\paragraph{1. Which way the energies are counted.}
A semiconductor, labelled $s$, fills $x<0$ and meets an insulator, labelled $d$, at the plane $x=0$; the index $j$ stands for either solid. The elementary charge is $q>0$, and all energies are those of an electron. With the electrostatic potential $\varphi(x)$, the local vacuum level is $U(x)=-q\varphi(x)$. The conduction band edge, the charge neutrality level and the valence band edge of solid $j$ are
\begin{equation}\label{levels}
E_{c,j}=U-\chi_j,\qquad E_{0,j}=U-\Phi_j,\qquad E_{v,j}=U-\chi_j-E_{g,j}.
\end{equation}
Here $\chi_j$ is the electron affinity, $\Phi_j$ the depth of the neutrality level and $E_{g,j}$ the band gap. Both $\chi_j$ and $\Phi_j$ are counted downwards from vacuum, so a larger $\Phi_j$ means a lower level. The neutrality level is taken to lie in the gap, at a distance $\Phi_j-\chi_j$ below the conduction band edge. The offset $\Delta E_c=E_{c,d}-E_{c,s}$ is positive when an electron must climb to enter the insulator.

\paragraph{2. What is being assumed.}
The derivation holds under five premises.
\begin{enumerate}
\item[(a)] The quantities $\chi_j$, $\Phi_j$ and $E_{g,j}$ are constants of each solid. The level $U$ is continuous, and the junction has no dipole other than that of the charges named below.
\item[(b)] Each side carries gap states, lumped into a uniform sheet at $x=-a_s$ or $x=a_d$. Their number $D_j$ per area and per energy, spin included, is constant across the gap of solid $j$.
\item[(c)] Each solid is a linear dielectric up to $x=0$, with static relative permittivity $\varepsilon_j$ along the normal. Any space charge lies outside the region between the sheets.
\item[(d)] The two sheets are in equilibrium with one Fermi level $E_F$ at temperature $T$. Their electrons interact through $U$ alone. The Fermi level is many $k_BT$ from every band edge, and the thermal remainder found in comment 4 is dropped.
\item[(e)] There is no fixed charge at $x=0$, and the electric field vanishes just outside the two sheets.
\end{enumerate}
Comment 11 removes premise (e) and keeps the others.

\paragraph{3. Where the unknown sits.}
Since $U$ varies between the sheets, an offset needs a rule for where the band edges are read. Continue $U(x)$ as a straight line from just left of the $s$ sheet to $x=0$, and call the value reached $U_s$. Do the same from just right of the $d$ sheet, and call the value $U_d$. The offset is defined with these two values, and \eqref{levels} gives
\begin{equation}\label{start}
\Delta E_c=\chi_s-\chi_d+\Delta,\qquad \Delta=U_d-U_s .
\end{equation}
The affinities are given, so the whole problem is to find the step $\Delta$ in the vacuum level. Charge in the gap states produces this step, and the step in turn moves the states and changes their charge. The next two comments supply one relation for each direction.

\paragraph{4. Why the charge is linear in the Fermi level.}
The neutrality level is defined by a filling: a sheet is uncharged when its states are full below $E_{0,j}$ and empty above. A neutral sheet therefore holds $D_j(E_{0,j}-E_{v,j})$ electrons per area, with all levels read at the position of the sheet. Write its actual charge per area as $qp_j$, so that $p_j$ counts missing electrons. With Fermi--Dirac occupation,
\begin{equation}\label{count}
p_j=D_j\left[E_{0,j}-E_{v,j}-\int_{E_{v,j}}^{E_{c,j}}\frac{dE}{1+e^{(E-E_F)/k_BT}}\right].
\end{equation}
An antiderivative of the integrand is $-k_BT\ln[1+e^{-(E-E_F)/k_BT}]$. At the lower limit use $\ln(1+e^{y})=y+\ln(1+e^{-y})$. The integral then equals $E_F-E_{v,j}+\rho_j$, with the remainder
\begin{equation}\label{rem}
\rho_j=k_BT\ln\frac{1+e^{-(E_F-E_{v,j})/k_BT}}{1+e^{-(E_{c,j}-E_F)/k_BT}} .
\end{equation}
Let $m$ be the smallest distance from $E_F$ to any of the four band edges. The remainder is the difference of two positive terms, and $\ln(1+z)\le z$ bounds each of them, so
\begin{equation}\label{bound}
|\rho_j|\le k_BT\,e^{-m/k_BT}.
\end{equation}
This is the term that premise (d) drops. The valence band edge cancels in \eqref{count}, leaving
\begin{equation}\label{linear}
r_j\,p_j=E_{0,j}-E_F,\qquad r_j=\frac{1}{D_j}.
\end{equation}
A sheet is positive when the Fermi level is below its neutrality level. The linearity comes from the constant density of states, and it does not require $E_{0,j}-E_F$ to be small compared with $k_BT$.

\paragraph{5. The sign and size of the step.}
For later use, include a fixed charge $qp_f$ per area at $x=0$, and allow fields outside the sheets. Express the field $\mathcal{E}$ along $x$ through a number per area $g$, defined by $\varepsilon_0\varepsilon_j\mathcal{E}=qg$. By Gauss's law, $g$ is constant between charged planes and rises by $p$ across a plane of charge $qp$. If $g_s$ and $g_d$ are its values just outside the $s$ and $d$ sheets, then
\begin{equation}\label{gauss}
g_d=g_s+p_s+p_f+p_d .
\end{equation}
The vacuum level obeys $dU/dx=q\mathcal{E}$. The coordinate $\xi=q^2x/(\varepsilon_0\varepsilon_j)$, formed with the permittivity of the side on which $x$ lies, turns this into $dU/d\xi=g$ in both solids. The sheets sit at $\xi=-l_s$ and $\xi=l_d$, where
\begin{equation}\label{ldef}
l_j=\frac{q^2a_j}{\varepsilon_0\varepsilon_j}.
\end{equation}
Like $r_j$, the quantity $l_j$ has the dimension of energy times area. On the left, $U$ follows the line $U_s+g_s\xi$. Each charged plane adds a ramp that starts at its own position, so just beyond the last sheet
\begin{equation}\label{ramp}
U=U_s+g_s\xi+p_s(\xi+l_s)+p_f\xi+p_d(\xi-l_d).
\end{equation}
Continuing this line to $\xi=0$ gives $U_d$, and hence
\begin{equation}\label{step}
\Delta=l_sp_s-l_dp_d .
\end{equation}
Positive charge on the semiconductor side and negative charge on the insulator side both raise the levels of the insulator. The fixed charge has no lever arm about $x=0$ and does not appear in \eqref{step}.

\paragraph{6. Closing the loop.}
Now apply premise (e). With $g_s=g_d=p_f=0$, equation \eqref{gauss} makes the two sheets equal and opposite: $p_s=-p_d=p$. The number $p$ counts the electrons per area that have passed from semiconductor to insulator. Introduce
\begin{equation}\label{sums}
r=r_s+r_d,\qquad l=l_s+l_d,\qquad w=r+l,\qquad M=\Phi_d-\Phi_s .
\end{equation}
The mismatch $M$ is the height of the semiconductor's neutrality level above the insulator's before any charge has moved. Equation \eqref{step} becomes $\Delta=lp$. In the absence of outside fields the vacuum levels at the sheets are $U_s$ and $U_d$ themselves. Subtracting the two equations \eqref{linear} removes the unknown Fermi level:
\begin{equation}\label{loop}
rp=E_{0,s}-E_{0,d}=(U_s-\Phi_s)-(U_d-\Phi_d)=M-\Delta .
\end{equation}
The transfer is thus driven by the mismatch that remains after the step has formed. Inserting $\Delta=lp$ and solving gives
\begin{equation}\label{solution}
p=\frac{M}{w},\qquad \Delta=(1-S)M,\qquad E_{0,s}-E_{0,d}=SM,
\end{equation}
where the screening factor is $S=r/w$, or in the original quantities
\begin{equation}\label{Sdef}
S=\left[1+\frac{q^2}{\varepsilon_0}\left(\frac{a_s}{\varepsilon_s}+\frac{a_d}{\varepsilon_d}\right)\frac{D_sD_d}{D_s+D_d}\right]^{-1}.
\end{equation}
Because $r$ and $l$ are positive, $0<S<1$. By the last relation in \eqref{solution}, $S$ is the fraction of the mismatch that survives contact. The densities enter through the sum of their reciprocals because every transferred electron must both leave one sheet and find room in the other.

\paragraph{7. The offset.}
Substituting the step into \eqref{start} gives $\Delta E_c=\chi_s-\chi_d+(1-S)(\Phi_d-\Phi_s)$. Collecting the terms without $S$ solid by solid yields the result:
\begin{equation}\label{result}
\boxed{\Delta E_c=(\chi_s-\Phi_s)-(\chi_d-\Phi_d)+S\,(\Phi_s-\Phi_d)}
\end{equation}
The first two brackets are energy differences within one solid, in which the vacuum level cancels. The last bracket compares the two solids through the vacuum level, and it carries the weight $S$.

The valence band offset needs no further screening argument, since all levels of a solid move with $U$. Count $\Delta E_v=E_{v,s}-E_{v,d}$ as positive when the insulator is a barrier to holes. Then \eqref{levels} gives
\begin{equation}\label{valence}
\Delta E_v=E_{g,d}-E_{g,s}-\Delta E_c .
\end{equation}
Whatever the dipole adds to the electron barrier it takes from the hole barrier.

\paragraph{8. The two limits, and a check on the Fermi level.}
Equation \eqref{result} can be written as a weighted mean,
\begin{equation}\label{mean}
\Delta E_c=S\,(\chi_s-\chi_d)+(1-S)\left[(\Phi_d-\chi_d)-(\Phi_s-\chi_s)\right].
\end{equation}
For $S\to1$ the step vanishes, the vacuum levels line up, and the offset is $\chi_s-\chi_d$: the electron affinity rule. For $S\to0$ the step cancels the whole mismatch, the neutrality levels line up, and the offset is the square bracket. Every intermediate $S$ gives an offset between these two values. They coincide when $M=0$, in which case no charge moves.

The limits make unequal demands on the states. At fixed $l$, letting either density go to zero is enough for $S\to1$, whereas $S\to0$ requires both densities to grow without bound. In the second limit the transferred charge stays finite, since $p\to M/l$.

The Fermi level, eliminated in \eqref{loop}, is recovered from \eqref{linear} and \eqref{levels}. At each sheet,
\begin{equation}\label{fermi}
E_{c,j}-E_F=\Phi_j-\chi_j+r_jp_j,
\end{equation}
and the distance to the valence band edge is $E_{g,j}$ minus this value. These four distances fix $m$, so a solution can be checked against premise (d). As $p_s$ and $p_d$ have opposite signs, $E_F$ lies between the two neutrality levels.

\paragraph{9. Why the transfer stops short of alignment.}
The same solution follows from an energy balance, with the states filled up to a sharp level. Suppose that $p'$ electrons per area have already moved. The next one leaves the semiconductor sheet at the energy $U_s-\Phi_s-r_sp'$ and enters the insulator sheet at $U_s+lp'-\Phi_d+r_dp'$. Adding up the differences gives the energy per area spent on the transfer:
\begin{equation}\label{energy}
W(p)=\int_0^p\left[-M+(r+l)p'\right]dp'=-Mp+\tfrac12\,wp^2 .
\end{equation}
Since $w>0$, this function has a single minimum. It lies at $p=M/w$, in agreement with \eqref{solution}, and has the value $-M^2/(2w)$. The solution is therefore stable against further transfer in either direction. Of the quadratic cost, the fraction $S$ pays for emptying deeper states and filling higher ones, and the fraction $1-S$ is electrostatic. Aligning the neutrality levels would take $p=M/l$, which lies beyond the minimum whenever $r>0$ and $M\ne0$.

\paragraph{10. To which solid $S$ belongs.}
Equation \eqref{Sdef} contains both solids. To separate their parts, define
\begin{equation}\label{single}
w_j=r_j+l_j,\qquad S_j=\frac{r_j}{w_j}.
\end{equation}
The meaning of $S_s$ appears when the insulator is replaced by an ideal metal, with its charge at $x=0$ and an unbounded density of states. Then $l_d=r_d=0$, and $\Phi_d$ becomes the work function $\Phi_m$. Equations \eqref{solution} and \eqref{fermi} give the Schottky barrier
\begin{equation}\label{schottky}
E_{c,s}-E_F=\Phi_s-\chi_s+S_s(\Phi_m-\Phi_s).
\end{equation}
So $S_s$ is the slope of this barrier against the work function, and exchanging the roles of the solids gives the same meaning to $S_d$. From $r_j=w_jS_j$ it follows that
\begin{equation}\label{Smean}
S=\frac{w_sS_s+w_dS_d}{w_s+w_d}.
\end{equation}
The factor of the junction lies between the two slopes. It reduces to the insulator's own slope when $S_s=S_d$, or in the limit $w_s/w_d\to0$.

\paragraph{11. What polarisation and band bending change.}
Now drop premise (e). If the solids have uniform, field-independent polarisations $P_s$ and $P_d$ along $x$, the interface carries the fixed charge $qp_f=P_s-P_d$. If the field vanishes deep in the semiconductor, Gauss's law makes $qg_s$ its net space charge per area. The value $g_d$ describes the field in the insulator. Equation \eqref{gauss} now requires
\begin{equation}\label{Ndef}
p_s+p_d=-N,\qquad N=p_f+g_s-g_d .
\end{equation}
The vacuum levels at the sheets are $U_s-g_sl_s$ and $U_d+g_dl_d$, so subtracting the two equations \eqref{linear} gives
\begin{equation}\label{Mprime}
r_sp_s-r_dp_d=M'-\Delta,\qquad M'=M-g_sl_s-g_dl_d .
\end{equation}
Equation \eqref{step} still holds, and inserting it leads to $w_sp_s-w_dp_d=M'$. Together with \eqref{Ndef}, this has the solution
\begin{equation}\label{charges}
p_s=\frac{M'-w_dN}{w},\qquad p_d=-\frac{M'+w_sN}{w}.
\end{equation}
The step is then $\Delta=[lM'+(l_dw_s-l_sw_d)N]/w$. With $l_j=(1-S_j)w_j$, the coefficient of $N$ in the square bracket equals $w_sw_d(S_s-S_d)$. The offset therefore differs from \eqref{result} by
\begin{equation}\label{shift}
\delta E_c=-(1-S)(g_sl_s+g_dl_d)+\frac{w_sw_d}{w}\,(S_s-S_d)\,N .
\end{equation}
The first term arises because the outside fields shift the two sheets of states against each other. The second arises because the sheets share the compensating charge $-qN$, and their shares have opposite moments about $x=0$. When $S_s=S_d$ these moments cancel. In that case a polarisation charge that the gap states compensate fully, with $g_s=g_d=0$, leaves \eqref{result} unchanged.

\paragraph{12. Numbers for a model Ga$_2$O$_3$ interlayer on GaN.}
Take GaN as the semiconductor, with its $c$ axis along the normal, and a Ga$_2$O$_3$ interlayer as the insulator, with its $a^*$ axis along the normal, at $T=300$~K. The interlayer is thicker than $a_d$, and the rest of the gate stack acts on the junction through $g_d$. The compiled values used are the GaN gap $E_{g,s}=3.44$~eV (Wing 2021) and the static permittivities $\varepsilon_s=10.4$ (Ioffe Institute) and $\varepsilon_d=10.2$ (Gopalan 2020). By premise (c) these bulk permittivities are applied up to the interface.

The interlayer gap is assumed to be $E_{g,d}=4.8$~eV, and the entries of the following table are assumed as well. All results below are therefore those of the model, not of the materials.
\begin{center}
\begin{tabular}{lcc}
\hline
Assumed parameter & GaN side & Ga$_2$O$_3$ side\\
\hline
$\chi_j$ (eV) & $4.0$ & $3.8$\\
$\Phi_j$ (eV) & $5.0$ & $5.4$\\
$D_j$ (eV$^{-1}$\,nm$^{-2}$) & $4$ & $2$\\
$a_j$ (nm) & $0.3$ & $0.2$\\
\hline
\end{tabular}
\end{center}

In units of eV\,nm$^2$, equation \eqref{linear} gives $r_s=0.250$ and $r_d=0.500$, and equation \eqref{ldef} gives $l_s=0.522$ and $l_d=0.355$. The separate slopes are $S_s=0.324$ and $S_d=0.585$, and the factor of the junction, $S=0.461$, lies between them.

Begin with the field-free junction of premise (e). The mismatch is $M=0.40$~eV. It is positive, so electrons pass from the GaN to the interlayer, $p=0.246$~nm$^{-2}$ of them. They raise the levels of the interlayer by $\Delta=0.216$~eV and leave the neutrality levels $0.184$~eV apart. Equations \eqref{result} and \eqref{valence} give
\begin{equation}\label{numbers}
\Delta E_c=0.42\ \mathrm{eV},\qquad \Delta E_v=0.94\ \mathrm{eV}.
\end{equation}
Both are positive, so the model interlayer is a barrier to electrons and to holes. The conduction band offset lies between the affinity value, $0.20$~eV, and the value for aligned neutrality levels, $0.60$~eV. By \eqref{fermi}, the band edge nearest to the Fermi level is the GaN conduction band edge, at $m=1.06$~eV. This is $41\,k_BT$, as premise (d) requires.

Compared with its two limits in the figure, the offset \eqref{result} stays between them as $D_s$ is varied, for $D_d=0.2$, $2$ and $20$~eV$^{-1}$\,nm$^{-2}$ with the other parameters unchanged. At small $D_s$ every curve tends to the affinity value, whereas at large $D_s$ each levels off at a height set by $D_d$. The value for aligned neutrality levels is approached only when both densities are large, as found in comment 8.

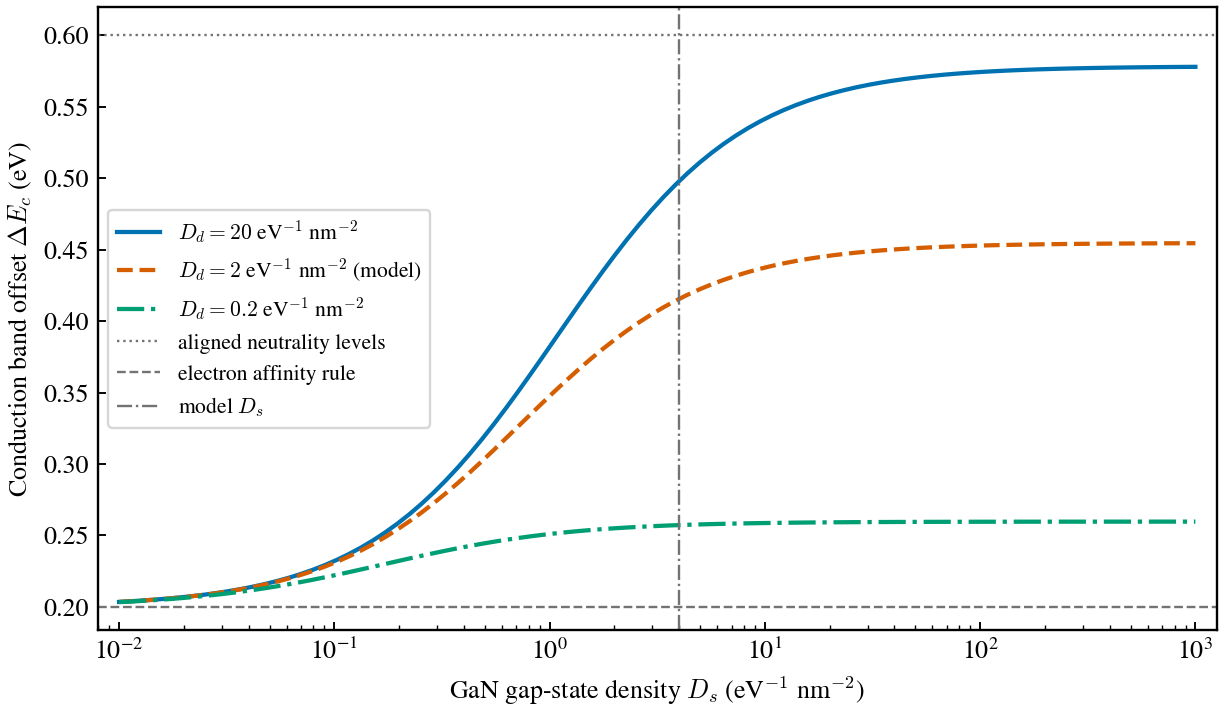

Finally, give the same junction an assumed polarisation charge $p_f=-0.20$~nm$^{-2}$ and an assumed depletion charge $g_s=0.020$~nm$^{-2}$, with $g_d=0$. Equations \eqref{charges} and \eqref{fermi} now give $m=1.08$~eV, so premise (d) is still met. The two terms of \eqref{shift} are $-5.6$~meV and $19.1$~meV. Their sum, $\delta E_c=13.4$~meV, is less than a tenth of the field-free step $\Delta$, and it brings the conduction band offset of the model to $0.43$~eV.